# Dynamic frequency shift of a spin one-half

A fluctuating transverse field both broadens a resonance line and moves it. We derive this dynamic frequency shift at second order, then solve a two-state model in closed form and compare the two results.

## Conventions

The spin has gyromagnetic ratio $\gamma$ and Hamiltonian $H=\hbar(\omega_0S_z+b_xS_x+b_yS_y)$. The $z$ axis is directed so that $\omega_0=-\gamma B_0>0$. The random fields $b_{x,y}=-\gamma B_{x,y}$ are classical, stationary, of zero mean, mutually uncorrelated and independent of the initial spin state. Both have the normalised correlation function $e^{-|t|/\tau}$, whose one-sided transform is

$$\int_0^\infty e^{-t/\tau}e^{i\omega t}\,dt=j(\omega)+ik(\omega),\qquad j=\frac{\tau}{1+\omega^2\tau^2},\quad k=\frac{\omega\tau^2}{1+\omega^2\tau^2}.$$

This transform is analytic in the upper half plane and vanishes at infinity. By the Kramers–Kronig relations, $k$ is therefore the Hilbert transform of $j$:

$$k(\omega)=\frac1\pi\,\mathrm{P}\!\int_{-\infty}^{\infty}\frac{j(\omega')}{\omega-\omega'}\,d\omega'.$$

## General statement

For each history of the field, $\mathbf M=\langle\mathbf S\rangle$ obeys $\dot{\mathbf M}=(b_x,b_y,\omega_0)\times\mathbf M$. With $m=M_x+iM_y$ and $b=b_x+ib_y$,

$$\dot m=i\omega_0m-ibM_z,\qquad \dot M_z=\frac{b^*m-b\,m^*}{2i}.$$

Integrate the second equation, insert it into the first and average to second order in $b$. The premises are $b_{\rm rms}\tau\ll1$ and $b_{\rm rms}\ll\omega_0$, where $b_{\rm rms}^2=\langle|b|^2\rangle$. The first lets us factorise the average and put $m(t')=m(t)e^{-i\omega_0(t-t')}$ in the memory integral. The second lets us drop the counter-rotating term in $m^*$. For $t\gg\tau$,

$$\frac{d\langle m\rangle}{dt}=\Big[i\omega_0-\tfrac12b_{\rm rms}^2\big(j(\omega_0)-ik(\omega_0)\big)\Big]\langle m\rangle.$$

The line thus has a shift $\delta\omega$ and a half-width $\Gamma$ given by

$$\delta\omega=\frac{\gamma^2}{2}\langle B_\perp^2\rangle\,k(\omega_0),\qquad \Gamma=\frac{\gamma^2}{2}\langle B_\perp^2\rangle\,j(\omega_0),\tag{1}$$

with $\langle B_\perp^2\rangle=\langle B_x^2\rangle+\langle B_y^2\rangle$. The shift raises the precession frequency. Since $\delta\omega/\Gamma=\omega_0\tau$, it exceeds the half-width when $\omega_0\tau>1$. For $\omega_0\tau\gg1$, $k\to1/\omega_0$ and $\delta\omega\to\gamma^2\langle B_\perp^2\rangle/(2\omega_0)$.

## The two-state model

Let $b_y=0$ and let $b_x$ jump between $+\Delta$ and $-\Delta$, where $\Delta=|\gamma|B_1$. The two states are equally populated and the jump rate is $\lambda/2$ in each direction. The correlation function is then $\Delta^2e^{-\lambda|t|}$, so $\lambda=1/\tau$.

Let $\mathbf M^\pm$ be the mean spin in each field state, weighted by the probability of that state. It precesses and is exchanged by the jumps:

$$\dot{\mathbf M}^\pm=(\pm\Delta,0,\omega_0)\times\mathbf M^\pm+\frac\lambda2\,(\mathbf M^\mp-\mathbf M^\pm).$$

The combinations $x=M_x^++M_x^-$, $y=M_y^++M_y^-$ and $u=M_z^+-M_z^-$ form a closed set:

$$\dot x=-\omega_0y,\qquad \dot y=\omega_0x-\Delta u,\qquad \dot u=\Delta y-\lambda u.$$

Solutions proportional to $e^{st}$ require

$$(s^2+\omega_0^2)(s+\lambda)+s\Delta^2=0.\tag{2}$$

### Closed form

The substitution $s=z-\lambda/3$ gives $z^3+pz+q=0$, with

$$p=\omega_0^2+\Delta^2-\frac{\lambda^2}{3},\qquad q=\frac{2\lambda^3}{27}+\frac\lambda3\,(2\omega_0^2-\Delta^2).$$

The quantity $D=q^2/4+p^3/27$ satisfies

$$108D=4\omega_0^2\lambda^4+(8\omega_0^4-20\omega_0^2\Delta^2-\Delta^4)\lambda^2+4(\omega_0^2+\Delta^2)^3.$$

We take $\Delta\le\omega_0/2$, which makes $q$ and $D$ positive for every $\tau$. There is then one real root, a non-oscillating decay, and one pair $s=-\Gamma\pm i(\omega_0+\delta\omega)$, the resonance line. With $C=(q/2+\sqrt D)^{1/3}$, Cardano's formula gives

$$\delta\omega=\frac{\sqrt3}{2}\Big(C+\frac{p}{3C}\Big)-\omega_0,\qquad \Gamma=\frac\lambda3-\frac12\Big(C-\frac{p}{3C}\Big).\tag{3}$$

### Comparison with the general statement

Write (2) as $s=i\omega_0-s\Delta^2/[(s+i\omega_0)(s+\lambda)]$ and iterate twice from $s=i\omega_0$. With $L=1/(\lambda+i\omega_0)=j(\omega_0)-ik(\omega_0)$,

$$s=i\omega_0-\frac{\Delta^2}{2}L+\frac{\Delta^4}{4}L^2\Big(\frac{1}{2i\omega_0}-L\Big)+O(\Delta^6).$$

The $\Delta^2$ term reproduces both parts of (1), because $\gamma^2\langle B_\perp^2\rangle=\Delta^2$. Setting $\tan\theta=\omega_0\tau$, the imaginary part gives

$$\delta\omega=\frac{\Delta^2}{2}k(\omega_0)\Big[1-\frac{\Delta^2}{4\omega_0^2}\cos4\theta+O(\Delta^4)\Big].\tag{4}$$

The leading relative correction is at most $\Delta^2/(4\omega_0^2)$ in magnitude, whatever the value of $\tau$.

For a frozen field, $\lambda=0$, equation (2) gives the frequency $\sqrt{\omega_0^2+\Delta^2}=\omega_0+\Delta^2/(2\omega_0)+O(\Delta^4)$. The slow limit of (1) is therefore the static second-order shift: the transverse field lengthens the total field vector.

## Numbers

Take a model electron spin on a gate-oxide defect, next to a two-state fluctuator that reverses a transverse field. The assumed parameters are $g$ = 2, with $|\gamma|=g\mu_B/\hbar$, a static field $B_0$ = 10 mT and a fluctuating field $B_1$ = 1 mT. They give $\omega_0/2\pi$ = 279.9 MHz and $\Delta/\omega_0$ = 0.10. The table lists the model's shifts and half-widths in kHz.

| $\omega_0\tau$ | $\tau$ (ns) | $\delta\omega/2\pi$, Eq. (3) | $\delta\omega/2\pi$, Eq. (1) | $\Gamma/2\pi$, Eq. (3) | $\Gamma/2\pi$, Eq. (1) |
|---|---|---|---|---|---|
| 0.1 | 0.0569 | 13.83 | 13.86 | 138.59 | 138.58 |
| 1 | 0.569 | 701.57 | 699.81 | 699.80 | 699.81 |
| 3 | 1.71 | 1258.77 | 1259.66 | 416.88 | 419.89 |
| 10 | 5.69 | 1382.59 | 1385.77 | 137.24 | 138.58 |
| 100 | 56.9 | 1396.01 | 1399.48 | 13.86 | 13.99 |

As the fluctuator slows, the half-width rises and falls again. The shift climbs towards the frozen-field value of 1396.14 kHz, whose second-order counterpart is 1399.62 kHz.

The largest relative difference between the two shift columns is 0.25 %, matching the amplitude $\Delta^2/(4\omega_0^2)$ = 0.25 % in (4). This includes the last row, where $\Delta\tau$ = 10 violates the premise $b_{\rm rms}\tau\ll1$. In the two-state model, $\Delta\ll\omega_0$ is sufficient for the shift formula (1).

The comparison of the closed form (3) with the second-order result (1) is plotted against $\omega_0\tau$, with $\omega_0/2\pi$ = 279.9 MHz and $\Delta/\omega_0$ = 0.10 held fixed. On this scale the two results can hardly be told apart, for either the shift or the half-width. The half-width peaks near $\omega_0\tau=1$, where the shift overtakes it before levelling off at the frozen-field value.

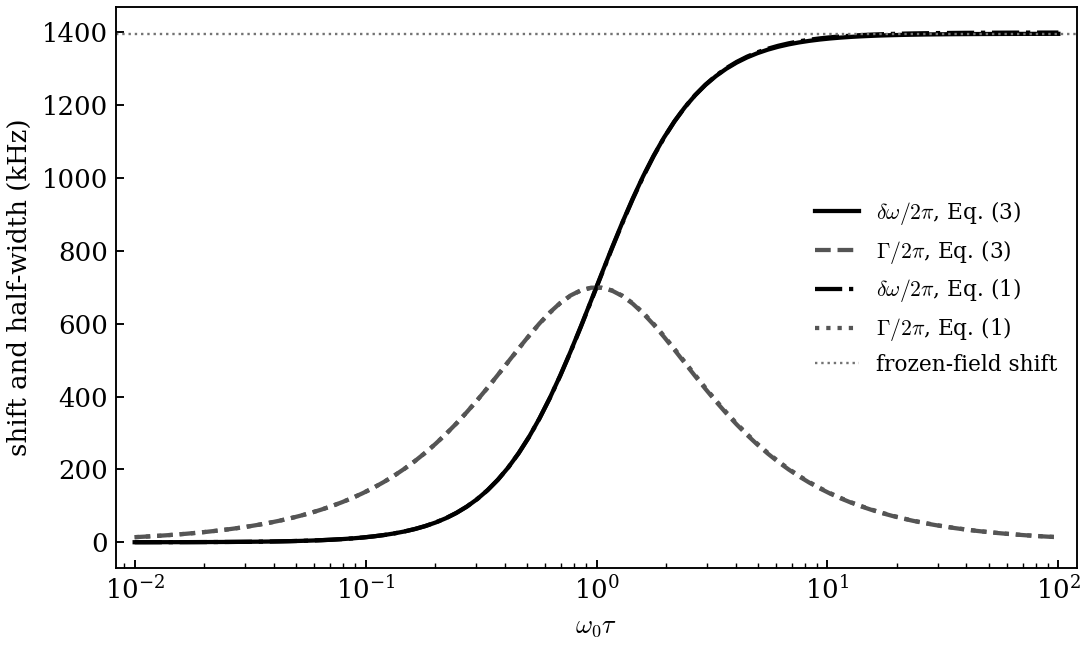

